Equal longitudinal currents and equal total momentum in the time-dependent Kohn-Sham system

1. Premises and statement

Consider N electrons of mass m and charge −e, treated non-relativistically, in the field of fixed nuclei and a light pulse. For a molecule of the process gas CO, N = 6 + 8 = 14. The pulse is linearly polarised along z and is taken in the dipole approximation: its electric field E(t) is uniform in space, and no vector potential appears. The potential energy of one electron is

v(r,t) = v_nuc(r) + eE(t)z,

where r = (x, y, z) and v_nuc is the attraction of the nuclei. Time runs over 0 ≤ t ≤ t_f. A prime on a function of time denotes its time derivative, and integrals without limits cover all space.

The normalised, antisymmetric wavefunction Ψ obeys the Schrödinger equation

iħ ∂Ψ/∂t = [−(ħ²/2m) Σ_i ∇_i² + V] Ψ.   (1)

Here V is the sum of v(r_i,t) over the electrons and of a real interaction w(|r_i − r_k|) over the pairs. The number density n and the particle current density j are

n(r,t) = N ∫ |Ψ|² d³r₂ … d³r_N,
j(r,t) = N (ħ/m) ∫ Im(Ψ* ∇₁Ψ) d³r₂ … d³r_N,   (2)

with r₁ = r and with all spins summed. The electric current density is −ej. The total momentum P is the expectation value of −iħ Σ_i ∇_i. This value is real and each electron contributes equally, so (2) gives P = m ∫ j d³r.

The Kohn-Sham system consists of N non-interacting electrons in orthonormal spin orbitals φ_k, which obey

iħ ∂φ_k/∂t = [−(ħ²/2m) ∇² + v_s(r,t)] φ_k.   (3)

The potential v_s is real and multiplicative, which means that it multiplies the orbital by a number at each point. The density and current of this system are

n_s = Σ_k |φ_k|²,   j_s = (ħ/m) Σ_k Im(φ_k* ∇φ_k),   (4)

and its total momentum is P_s = m ∫ j_s d³r. We take as a premise that v_s and the initial orbitals have been chosen so that

n_s(r,t) = n(r,t) for all r and all t in the interval.   (5)

Condition (5) does not mention currents. To find what it implies for them, define the exchange-correlation current j_xc = j − j_s and the first moment of the density, D(t) = ∫ r n d³r.

By the Helmholtz theorem, a smooth vector field a that decays at infinity, with ∇·a falling fast enough for the integral in (6) to converge absolutely, splits into a curl-free longitudinal part a_L and a divergence-free transverse part a − a_L, with

a_L(r) = −∇ ∫ (∇·a)(r₀) / (4π|r − r₀|) d³r₀.   (6)

We write Fourier transforms as a[q] = ∫ a(r) exp(−iq·r) d³r. A gradient then becomes iq and 1/(4π|r|) becomes 1/q², so for q ≠ 0 equation (6) reads

a_L[q] = q (q·a[q]) / q².   (7)

The longitudinal part is thus the component of a[q] along the wave vector.

Three results will be proved for a finite system, meaning one in unbounded space that meets the decay conditions stated at the start of each route.

R1. ∇·j_xc = 0. The currents j and j_s have the same longitudinal part, and j_xc is purely transverse.

R2. ∫ j d³r = ∫ j_s d³r = dD/dt, and therefore P = P_s.

R3. In one dimension, j = j_s point by point.

2. First route: local conservation and Gauss's theorem

For this route, let Ψ and the orbitals be twice continuously differentiable in position and once in time. Let them decay fast enough that derivatives may be taken under the integrals in (2) and that no probability flows through a surface at infinity in any electron coordinate. Let n, |∂n/∂t|, |j| and |j_s| be bounded at large distance by a constant times 1/|r|⁵, with one constant for the whole time interval.

Step 1: conservation of probability. Multiply (1) by Ψ* and subtract the complex conjugate of the resulting equation. Since V is real and multiplicative, the two terms V|Ψ|² cancel:

iħ ∂|Ψ|²/∂t = −(ħ²/2m) Σ_i (Ψ* ∇_i²Ψ − Ψ ∇_i²Ψ*).

The bracket is the divergence of Ψ* ∇_iΨ − Ψ ∇_iΨ*, which equals 2i Im(Ψ* ∇_iΨ). Division by iħ gives

∂|Ψ|²/∂t = −(ħ/m) Σ_i ∇_i·Im(Ψ* ∇_iΨ).   (8)

Step 2: reduction to one coordinate. Multiply (8) by N, sum over spins and integrate over r₂ to r_N. By Gauss's theorem each term with i ≥ 2 becomes a flux through a surface at infinity, which vanishes. The term with i = 1 is −∇·j by (2). This leaves the continuity equation

∂n/∂t + ∇·j = 0.   (9)

Step 3: the Kohn-Sham system. The operations of Step 1, applied to (3), give ∂|φ_k|²/∂t = −(ħ/m) ∇·Im(φ_k* ∇φ_k) for each orbital. Summing over k gives

∂n_s/∂t + ∇·j_s = 0.   (10)

Step 4: subtraction. Because (5) holds throughout the interval, the time derivatives of the two densities are equal as well. Subtracting (10) from (9) gives ∇·j_xc = 0, and by (6) the longitudinal part of j_xc vanishes. This is R1. Inserting (9) and (10) into (6) gives the common longitudinal current in terms of the density:

j_L(r,t) = j_s,L(r,t) = ∇ ∫ [∂n(r₀,t)/∂t] / (4π|r − r₀|) d³r₀.   (11)

Step 5: the integrated current. The product rule and (9) give

∇·(z j) = j_z + z ∇·j = j_z − z ∂n/∂t.

Integrate this over a ball of radius R and apply Gauss's theorem, with dA the outward surface element:

∫_ball j_z d³r = ∫_ball z (∂n/∂t) d³r + ∮ z j·dA.   (12)

On the sphere |z| ≤ R, the current is bounded by a constant times 1/R⁵, and the area is 4πR². The surface term is therefore bounded by a constant times 1/R² and vanishes as R → ∞. The bounds on n and ∂n/∂t allow the time derivative to be taken outside the remaining integral. Repeating the argument with x and y gives ∫ j d³r = dD/dt.

The same steps applied to (10) give ∫ j_s d³r = d/dt ∫ r n_s d³r, which is dD/dt by (5). This is R2. The electrons contribute μ = −eD to the dipole moment and the nuclei are fixed, so the molecular dipole changes at the rate

dμ/dt = −(e/m) P = −(e/m) P_s.

Step 6: one dimension. For motion along z alone, R1 reads ∂j_xc/∂z = 0, so j_xc is independent of z. Both currents vanish as z → −∞, so j_xc is zero everywhere. This is R3. Integrating (9) and (10) from −∞ gives the common value:

j(z,t) = j_s(z,t) = −∫ from −∞ to z of [∂n(ζ,t)/∂t] dζ.   (13)

Step 7: the current through a plane. In three dimensions, integrate (9) and (10) over the half-space below the plane at height z. The flux through a distant hemisphere vanishes by the bound on the currents. With N_below(z,t) the number of electrons in that half-space,

∫∫ j_z dx dy = ∫∫ j_s,z dx dy = −∂N_below/∂t.   (14)

The Kohn-Sham system therefore carries the same total electric current through each such plane as the interacting system.

3. Second route: stationary action and Fourier analysis

This route uses the definitions of Section 1 and none of equations (8) to (14). Let Ψ and its first spatial derivatives be square-integrable and vary continuously with time in the mean-square sense. Let the potential energy have a finite expectation value, and let ∫ |r| n d³r be finite. The same conditions are placed on the Kohn-Sham system.

Step 1: the action. The Schrödinger equation is equivalent to the statement that the action

S[Ψ] = ∫ dt { Re⟨Ψ| iħ ∂Ψ/∂t⟩ − T − ⟨Ψ|V|Ψ⟩ }   (15)

is stationary under changes of Ψ that vanish at t = 0 and t = t_f. The time integral runs over the interval, and

T = (ħ²/2m) Σ_i ⟨∇_iΨ|∇_iΨ⟩

is the kinetic energy.

Step 2: a change of phase. Choose a smooth, real, bounded function f(r) with bounded gradient, and a smooth real function g(t) that vanishes at both ends of the interval. For a real parameter ε define

Ψ_ε = exp[iε g(t) Σ_i f(r_i)] Ψ.

The phase factor is symmetric in the electrons and has modulus one. Hence Ψ_ε is normalised and antisymmetric, and it equals Ψ at both ends, so it is an admissible variation.

Step 3: the three terms of the action. The potential term does not change, because V is multiplicative and |Ψ_ε|² = |Ψ|².

In the first term, the time derivative acting on the phase brings down iεg′ Σ_i f(r_i). Multiplication by iħ shows that this term changes by −εħ g′ ∫ f n d³r.

In the kinetic term, the gradient acting on the phase brings down iεg ∇f(r_i), so that

|∇_iΨ_ε|² = |∇_iΨ|² + 2εg ∇f(r_i)·Im(Ψ* ∇_iΨ) + ε²g² |∇f(r_i)|² |Ψ|².

Multiply by ħ²/2m, sum over i, integrate and use (2). The kinetic energy changes by

εħ g ∫ j·∇f d³r + ε² (ħ²/2m) g² ∫ n |∇f|² d³r.

Collecting the terms of first order in ε gives

dS/dε at ε = 0:   −ħ ∫ dt { g′ ∫ f n d³r + g ∫ j·∇f d³r }.   (16)

Step 4: stationarity. Expression (16) must vanish for every g. Integrate its first term by parts in time; the end terms are zero because g vanishes there. Both spatial integrals are continuous in time, so the fundamental lemma of the calculus of variations gives

d/dt ∫ f n d³r = ∫ j·∇f d³r.   (17)

The Slater determinant of the Kohn-Sham orbitals obeys (1) with v replaced by v_s and w by zero, and its density and current are those of (4). The potentials have dropped out of (16), so (17) also holds with n_s and j_s. By (5) the two left sides are equal, and hence

∫ j_xc·∇f d³r = 0 for every admissible f.   (18)

Step 5: plane waves. Take f = cos(q·r) and f = sin(q·r) in (18), and combine the two equations to form exp(−iq·r). Its gradient is −iq exp(−iq·r), so

q·j_xc[q] = 0 for every q.   (19)

By (7) the longitudinal part of j_xc is zero. Equation (19) is also the Fourier transform of ∇·j_xc = 0, with the divergence understood in the integrated sense of (18). This is R1.

Step 6: the limit of long wavelength. Apply the Cauchy-Schwarz inequality first to the integral in (2) and then to the sum over electrons:

∫ |j| d³r ≤ (ħ/m) Σ_i ⟨∇_iΨ|∇_iΨ⟩^(1/2) ≤ (2NT/m)^(1/2).   (20)

The same bound holds for j_s with the Kohn-Sham kinetic energy T_s. Thus j_xc is absolutely integrable, and the Fourier transform of such a function is continuous in q.

Put q = κû in (19), with û a unit vector and κ > 0. Divide by κ and let κ → 0. Continuity gives û·j_xc[0] = 0. The direction û is arbitrary, so the vector j_xc[0] = ∫ j_xc d³r is zero, and P = P_s.

Step 7: the link to the dipole. Take f = sin(κz)/κ in (17) and integrate from a time t_a to a time t_b. As κ → 0, f tends to z with |f| ≤ |z|, and ∇f tends to the unit vector along z with |∇f| ≤ 1. The finite first moment and the bound (20) allow the limit to be taken under the integrals, by dominated convergence:

D_z(t_b) − D_z(t_a) = ∫ from t_a to t_b of dt ∫ j_z d³r.

Differentiate with respect to t_b and repeat for x and y. Together with Step 6 this gives R2.

Step 8: one dimension. Here q is a single number, and (19) reads q j_xc[q] = 0. The transform vanishes for q ≠ 0 and, by continuity, at q = 0. An integrable function whose transform is zero vanishes almost everywhere. Hence j = j_s at every point where the two currents are continuous. This is R3.

4. What each route assumes

Premises common to both routes

Both routes use equality of the densities over an interval of time, since both compare time derivatives. If (5) is dropped, (9) and (10) give

∇·j_xc = −∂(n − n_s)/∂t.

A Kohn-Sham system with some other real multiplicative potential still obeys ∫ j_s d³r = d/dt ∫ r n_s d³r, but with its own density. Neither route proves that a potential satisfying (5) exists.

Both routes use the same kinetic operator, with the same mass, in the two systems, and both use real multiplicative potentials. In the first route this makes V cancel in Step 1. In the second it makes the potential term of the action independent of the phase. If an absorbing term −iΓ(r)/2, with Γ ≥ 0, is added to v_s, the right side of (10) becomes −Γn_s/ħ. Integration over all space, with no flux at infinity, then gives d/dt ∫ n_s d³r = −∫ Γn_s d³r/ħ. Since ∫ n d³r stays equal to N, (5) cannot hold over an interval in which ∫ Γn_s d³r > 0.

Neither route uses the strength or shape of the pulse, the angle between bond and polarisation, or a ground state as the initial state.

Premises of the first route

The first route needs second spatial derivatives at every point and explicit decay at large distance. The decay enters when the other electrons are integrated out, when the surface term in (12) is removed, and when the constant in (13) is fixed. In return, the route gives ∇·j_xc = 0 at every point, together with formulas (11), (13) and (14).

Premises of the second route

The second route needs the action principle, finite kinetic energy and finite potential energy, and it takes no surface integral. In three dimensions Hardy's inequality makes the expectation value of a Coulomb term finite whenever the kinetic energy is finite. Point nuclei and the unsmoothed Coulomb repulsion are therefore admitted.

The first moment along z enters through the pulse term of the potential energy, and the full first moment is used in Step 7 to define D. The route gives R1 in the integrated sense, and R3 at points of continuity.

The role of the finite system

Take one free electron on a ring of circumference L. The states exp(2πiℓz/L)/√L, with integer ℓ, all have the density 1/L and carry the currents 2πħℓ/(mL²). Choose ℓ = 1 for the physical system and ℓ = 0 for the Kohn-Sham system. Then (5) and R1 hold, but j_xc is the non-zero constant 2πħ/(mL²).

On the ring, the first route has no point at infinity at which to fix this constant. The second has a discrete set of wave numbers and cannot take the limit q → 0.

What remains open in three dimensions

For any length b, consider the vector field

u = (xz, yz, b² − x² − y²) exp(−|r|²/b²) / b².

Differentiation gives ∇·u = 0. With ρ² = x² + y², its flux through a plane of constant z is proportional to the integral of (b² − ρ²) exp(−ρ²/b²) ρ from ρ = 0 to ∞, which is b⁴/2 − b⁴/2 = 0. Its x and y components are odd in z, so ∫ u d³r = 0.

This field flows up the z axis and returns at ρ > b. Adding a multiple of it to a current changes neither the divergence, nor the total momentum, nor the flux in (14). Hence R1 and R2 do not imply j = j_s in three dimensions, even with rotational symmetry about the polarisation axis.

5. A model molecule in a pulse

As a model of a diatomic process-gas molecule such as CO, take two electrons in a spin singlet that move along the bond axis z, parallel to the polarisation. Let

v = mω₀²z²/2 + eE(t)z,   w = −λmω₀²(z₁ − z₂)²/2,

where 0 < λ < 1/2 makes the interaction repulsive and keeps the pair bound. The assumed parameters are ħω₀ = 10 eV and λ = 0.375. All numbers below belong to this model and are not properties of CO.

The interacting system

In the coordinates (z₁ + z₂)/√2 and (z₁ − z₂)/√2, the field-free problem separates into two oscillators with frequencies ω₀ and ω_r = ω₀(1 − 2λ)^(1/2). With C a normalisation constant, the spatial ground state is

Ψ₀(z₁,z₂) = C exp{−(m/4ħ)[ω₀(z₁ + z₂)² + ω_r(z₁ − z₂)²]}.

Substitution gives a rule for setting a stationary state in motion. If χ(z) has energy W in a potential U(z), then χ(z − ξ) exp(imξ′z/ħ − iγ), with ξ and γ functions of time, solves the time-dependent equation in the potential

U(z − ξ) − mξ″z + ħγ′ − W − mξ′²/2.   (21)

The terms −iħξ′ dχ/dz from the time derivative and from the kinetic energy cancel each other. A common shift of both electrons leaves w unchanged, so the rule applies to the pair and gives

Ψ = Ψ₀(z₁ − ξ, z₂ − ξ) exp[imξ′(z₁ + z₂)/ħ − iγ].

Matching the terms linear in z to those of v requires

ξ″ + ω₀²ξ = −eE(t)/m,   (22)

and matching the remaining terms requires ħγ′ = ħ(ω₀ + ω_r)/2 + mξ′² − mω₀²ξ². Starting from the ground state means ξ(0) = ξ′(0) = 0.

The variance σ² of z₁ is the mean of the two oscillator variances, ħ/(2mω₀) and ħ/(2mω_r). The phase gradient is mξ′/ħ for each electron. Equation (2) therefore gives

n = 2 (2πσ²)^(−1/2) exp[−(z − ξ)²/(2σ²)],   j = nξ′,

with σ² = (ħ/4m)(1/ω₀ + 1/ω_r).

The Kohn-Sham system

An oscillator of frequency ω_s = 2ω₀ω_r/(ω₀ + ω_r) has a ground state of the same variance σ². By (21), the orbital

φ = (2πσ²)^(−1/4) exp[−(z − ξ)²/(4σ²) + imξ′z/ħ − iγ_s],

with ħγ_s′ = ħω_s/2 + mξ′²/2, solves (3) in the potential

v_s = mω_s²(z − ξ)²/2 − mξ″z.

Occupying it with both spins gives n_s = n and, by (4), j_s = nξ′ = j, as R3 requires. Both currents integrate to 2ξ′, and D = 2ξ, as R2 requires. The assumed parameters give ħω_s = 6.67 eV and σ = 0.0756 nm.

The response to the pulse

Let E(t) = E_p sin(ωt) sin²(πt/τ) for 0 ≤ t ≤ τ, with E_p = 10 V/nm and ħω = 1.5 eV. The pulse lasts 4 optical cycles, so τ = 11.0 fs. With Ω = 2π/τ, the field is the sum of three terms E_p c_k sin(ν_k t), where

(c_k, ν_k) = (1/2, ω), (−1/4, ω + Ω), (−1/4, ω − Ω).

All three frequencies lie below ω₀, and the solution of (22) that starts from rest is

ξ(t) = −(eE_p/m) Σ_k c_k [sin(ν_k t) − (ν_k/ω₀) sin(ω₀t)] / (ω₀² − ν_k²).

At t = 0.4 τ this gives ξ = 0.00413 nm and ξ′ = 1.38 × 10⁴ m/s. In one dimension −ej is an electric current. Its value at z = 0 at that instant follows in three ways:

From the interacting wavefunction, by (2): −2.338 × 10⁻⁵ A
From the Kohn-Sham orbital, by (4): −2.338 × 10⁻⁵ A
From the changing density, by (13): −2.338 × 10⁻⁵ A

At the same instant, integrating the Kohn-Sham current over z gives 2.770 × 10⁴ m/s, and the rate of change of the first moment is dD/dt = 2.770 × 10⁴ m/s. The common total momentum is P = P_s = 2mξ′ = 2.52 × 10⁻²⁶ kg m/s.

An oscillator ground state has a kinetic energy of ħ/4 times its frequency, and the common motion adds mξ′²/2 for each electron. Hence T = ħ(ω₀ + ω_r)/4 + mξ′² and T_s = ħω_s/2 + mξ′², so that

T − T_s = ħ(ω₀ − ω_r)² / [4(ω₀ + ω_r)] = 0.417 eV.

The two systems of the model thus have different kinetic energies, and hence different wavefunctions, throughout the pulse, while their densities, currents and total momenta are equal.

The plot below shows the electric current along the bond at t = 0.4 τ, for λ = 0.375 and E_p = 10 V/nm, found from the interacting system, from the Kohn-Sham orbital and from the changing density. The three curves coincide at every z, as R3 and (13) require. They form a single Gaussian with standard deviation σ = 0.0756 nm, centred on z = ξ, which is negative because the electrons are moving towards positive z at this instant.

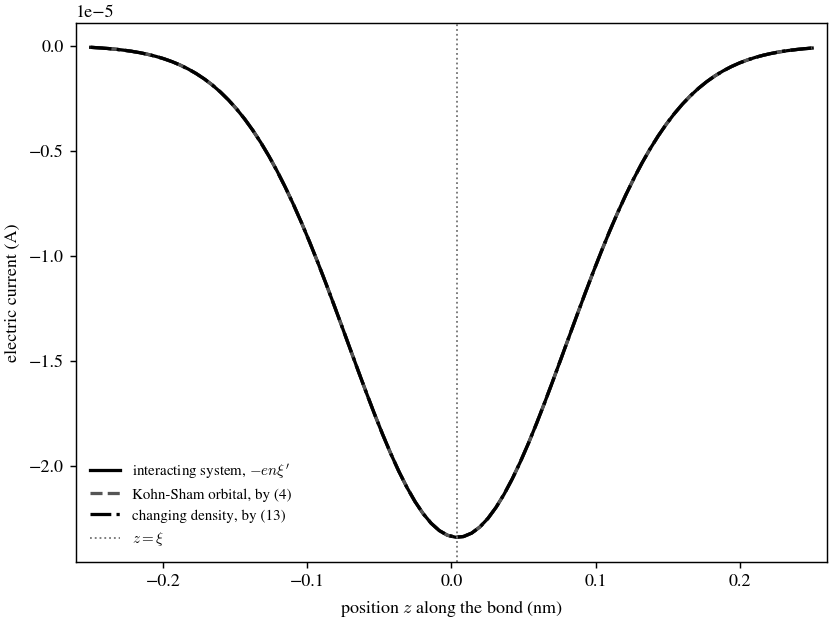

